# How a pseudopotential changes the gap bound on Wannier spread

The insulator of a model capacitor stack is LiF, treated as a periodic bulk crystal. The task is to bound the invariant spread of its valence Wannier functions by the band gap, using a valence-only band model with a nonlocal pseudopotential.

## Conventions

SI units are used, $e>0$, and $m$ is the free-electron mass. The electrons are independent, the ions are clamped and the temperature is zero. The filled valence bands are separated from all empty bands at every $k$, and $n$ is the density of valence electrons, both spins included.

For bands $m$ and $v$ at the same $k$, let $x_{mv}=i\langle u_m|\partial_k u_v\rangle$, with $k$ along $x$. Double brackets $\langle\!\langle\cdot\rangle\!\rangle$ mean an average over the Brillouin zone and over the filled valence bands. The spread per electron and direction is

$$\langle x^2\rangle_c=\Big\langle\!\!\Big\langle\sum_{m\,\text{empty}}|x_{mv}|^2\Big\rangle\!\!\Big\rangle .$$

It is the $x$ part of the invariant spread $\Omega_I$, divided by the number of filled bands in one spin channel.

The compiled fundamental gap of LiF, 14.2 eV (Wing, 2021), is taken as the minimum direct gap $E_g$ of the band model.

## The attempt (wrong)

**The argument of this section fails for a nonlocal pseudopotential, so its conclusion does not follow for the stated model.**

1. The Kubo formula, with the velocity $i[H,x]/\hbar$, gives
$$\langle x^2\rangle_c=\frac{\hbar}{\pi e^2 n}\int_0^\infty\frac{\mathrm{Re}\,\sigma_{xx}(\omega)}{\omega}\,d\omega .$$
2. Absorption starts at $\hbar\omega=E_g$, so $1/\omega\le\hbar/E_g$ wherever the integrand is nonzero.
3. The f-sum rule gives
$$\int_0^\infty\mathrm{Re}\,\sigma_{xx}\,d\omega=\frac{\pi n e^2}{2m}.$$
4. Hence $\langle x^2\rangle_c\le\hbar^2/(2mE_g)$. For the LiF model this reads $\langle x^2\rangle_c\le$ 0.268 Å$^2$.

## The symptom

Test the claim on a model that can be solved by hand: a row of one-dimensional harmonic wells of frequency $\omega_0$, with tunnelling set to zero. In each well, level 0 is the core and level 1 is the valence level. A pseudopotential

$$V_{NL}=U|0\rangle\langle 0|,\qquad U=2\hbar\omega_0,$$

lifts level 0 to the energy of level 2. Level 1 is now the lowest level, and it is filled. The gap is $E_g=\hbar\omega_0$.

Define $L^2=\hbar^2/(2mE_g)=\hbar/(2m\omega_0)$, which is the ceiling claimed by the attempt. The oscillator matrix elements are

$$|x_{01}|^2=L^2,\qquad |x_{21}|^2=2L^2 .$$

Both final levels are empty, so $\langle x^2\rangle_c=3L^2$. The spread is three times the claimed maximum.

## The faulty line

Line 3 is at fault. Its right-hand side follows from $[x,[H,x]]=\hbar^2/m$, which holds if the potential commutes with $x$, as a local potential does. The projector term adds $[x,[V_{NL},x]]$, whose expectation value in level 1 is $2U|x_{01}|^2=2\hbar^2/m$. Lines 1 and 2 survive, because they use the full velocity and the absorption threshold.

## The mended derivation

**Step 1: the sum rule.** Let $H_k=e^{-ikx}He^{ikx}$. Second-order perturbation theory in $k$ gives, for a nondegenerate band,

$$\frac12\frac{\partial^2E_v}{\partial k^2}=\frac12\langle u_v|\partial_k^2H_k|u_v\rangle-\sum_{m\ne v}(E_m-E_v)|x_{mv}|^2 .$$

Sum over the filled bands. Terms between two filled bands cancel in pairs. The sum of the filled energies is smooth and periodic in $k$, so its second derivative averages to zero over the zone. Since $\partial_k^2H_k=[x,[H_k,x]]$,

$$\Big\langle\!\!\Big\langle\sum_{m\,\text{empty}}(E_m-E_v)|x_{mv}|^2\Big\rangle\!\!\Big\rangle=\frac{\hbar^2}{2m}(1+\eta),\qquad \eta=\frac{m}{\hbar^2}\big\langle\!\big\langle[x,[V_{NL},x]]\big\rangle\!\big\rangle .$$

The conductivity integral in line 3 therefore becomes $\pi ne^2(1+\eta)/(2m)$.

**Step 2: the bound.** Every transition energy in the sum is at least $E_g$. Therefore

$$\boxed{\langle x^2\rangle_c\le\frac{\hbar^2}{2mE_g}(1+\eta)}$$

A local potential has $\eta=0$, which restores the familiar form.

**Step 3: a core-lifting pseudopotential.** Start from a crystal with a local potential and add $V_{NL}=U\sum_c|c\rangle\langle c|$, summed over all core states. Valence states are orthogonal to the core, so $V_{NL}|v\rangle=0$. Expanding the double commutator leaves

$$\eta=\frac{2m}{\hbar^2}\,U X,\qquad X=\Big\langle\!\!\Big\langle\sum_c|x_{cv}|^2\Big\rangle\!\!\Big\rangle .$$

For the wells, $U=2\hbar\omega_0$ and $X=L^2$ give $\eta=2$. The mended ceiling is $3L^2$, equal to the spread found above.

**Step 4: the core correction.** Now remove the pseudopotential and keep the core filled. Let core and valence bands be flat, with the core a depth $\Delta$ below the valence. Transitions from valence to core are blocked, and they would have entered the sum rule with negative weight $-\Delta X$. The transitions from valence to empty bands must make up for it:

$$\Big\langle\!\!\Big\langle\sum_{m\,\text{empty}}(E_m-E_v)|x_{mv}|^2\Big\rangle\!\!\Big\rangle=\frac{\hbar^2}{2m}(1+\eta_c),\qquad \eta_c=\frac{2m}{\hbar^2}\Delta X .$$

So even with a local potential, the valence share of the conductivity, divided by the valence density, obeys a bound raised by $1+\eta_c$. In the wells $\eta_c=1$, and the valence share is $|x_{21}|^2=2L^2$, again at its ceiling. If the core electrons are counted too, the same $2L^2$ is shared by twice as many electrons. The spread per electron is then $L^2$, in agreement with the bound for a local potential.

## Size of the correction in the LiF model

The gap does not fix $\eta$; the core data must be supplied. Assume flat core and valence bands with $\Delta=$ 25 eV and $X=$ 0.02 Å$^2$. These two values are assumed parameters of the model. Choose $U=\Delta+E_g=$ 39.2 eV, which places the lifted core level at the bottom of the empty bands and leaves the minimum direct gap at $E_g$.

| Quantity bounded | Correction | Ceiling (Å$^2$) |
|---|---:|---:|
| Attempt, correction omitted | 0 | 0.268 |
| Valence-to-empty share, core filled | $\eta_c=$ 0.131 | 0.304 |
| Spread in the pseudopotential model | $\eta=$ 0.206 | 0.324 |

The last two ceilings differ by exactly $X$, because the pseudopotential model also counts transitions into the lifted core level:

$$\frac{\hbar^2}{2mE_g}(\eta-\eta_c)=\frac{(U-\Delta)X}{E_g}=X .$$

For the pseudopotential model, the ceiling of the attempt lies below the mended one by 0.0552 Å$^2$, or 17.1 percent of the mended value. Expressed as a length, the ceiling on $\sqrt{\langle x^2\rangle_c}$ moves from 0.518 Å to 0.569 Å. These shifts belong to the assumed $\Delta$ and $X$, and to the chosen $U$.

$X$ is varied in the plot of the three ceilings, with $E_g=$ 14.2 eV, $\Delta=$ 25 eV and $U=$ 39.2 eV held fixed. The ceiling of the attempt stays flat, while the two corrected ceilings start from it at $X=0$ and rise linearly, the one for the pseudopotential model more steeply.

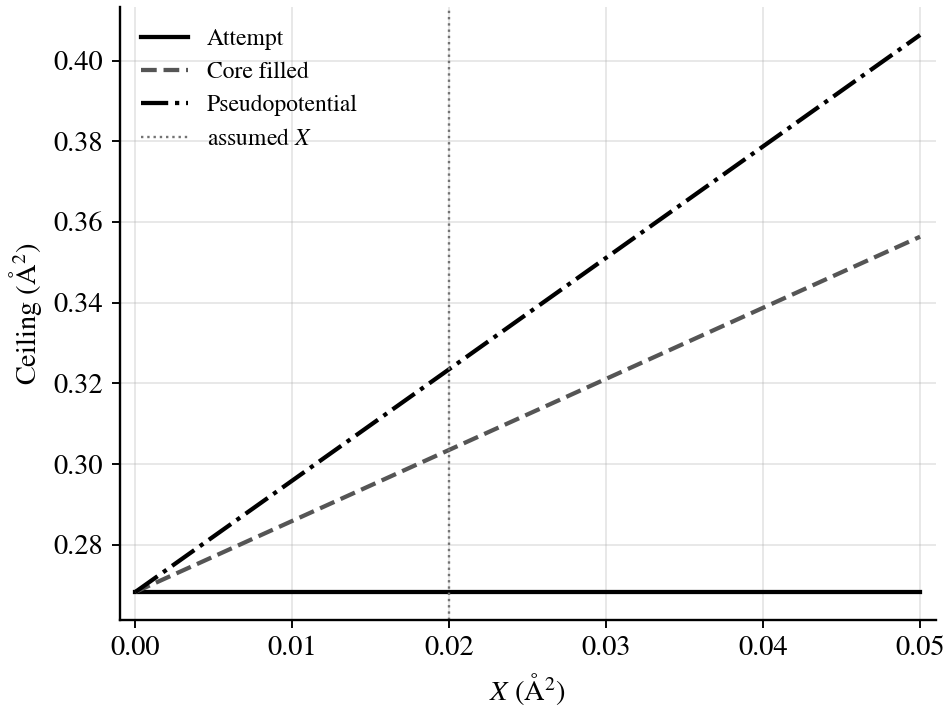

## Procedure for a band calculation

1. Decide which electrons $n$ counts and which transitions enter the conductivity.
2. Evaluate $\eta$ from the double commutator of the nonlocal potential, or $\eta_c$ from the filled core.
3. Multiply $\hbar^2/(2mE_g)$ by $1+\eta$ or $1+\eta_c$, and compare the result with the spread built from the same transitions.